Follow one phonon towards the cold side of a silicon layer. In this model all phonons share one speed and one mean free path, 47 nm, so our phonon typically last scattered tens of nanometres inside, where the crystal is warmer. A black contact absorbs it and emits only phonons at the contact's own temperature. At the wall, the local temperature averages warm arrivals and cold departures.

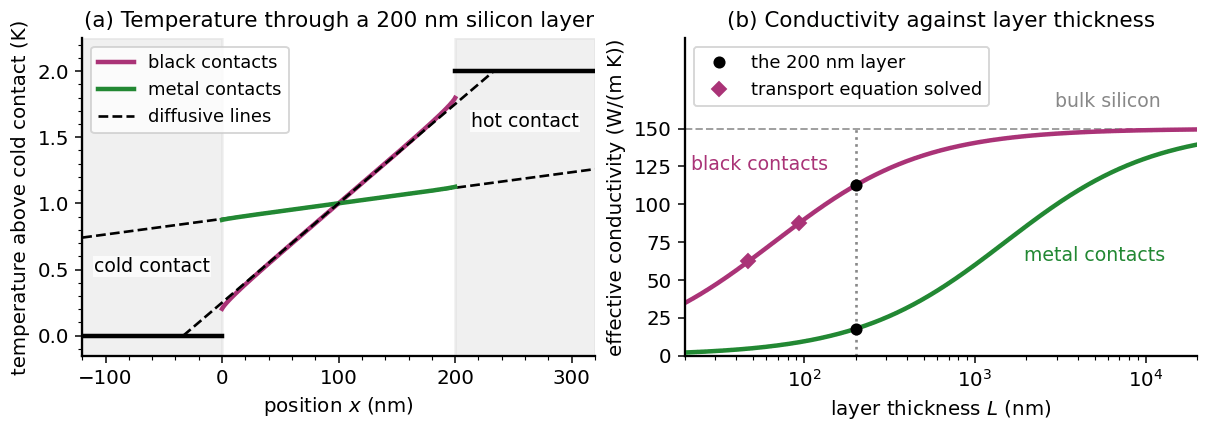

Hence the magenta curve in (a) starts above the black bar.

A metal contact, given a rough typical conductance, turns most such phonons back. Departures are now warm too, the steps grow, and little of the 2 K is left to drive heat through the silicon. Between the walls, the dashed lines rise by about 1.5 K and 0.25 K. With the same bulk conductivity, the heat fluxes differ sixfold, as do the two black dots in (b).

Thickening the layer adds scattering but no further contacts, so both curves climb towards bulk. At half the bulk value, silicon and contacts resist equally. Find that thickness on the green curve and halve it: so far behind the wall, well outside (a), the green curve's dashed line would reach zero.

Real silicon has a wide spread of mean free paths, so these conductivities illustrate the mechanism and don't predict a device.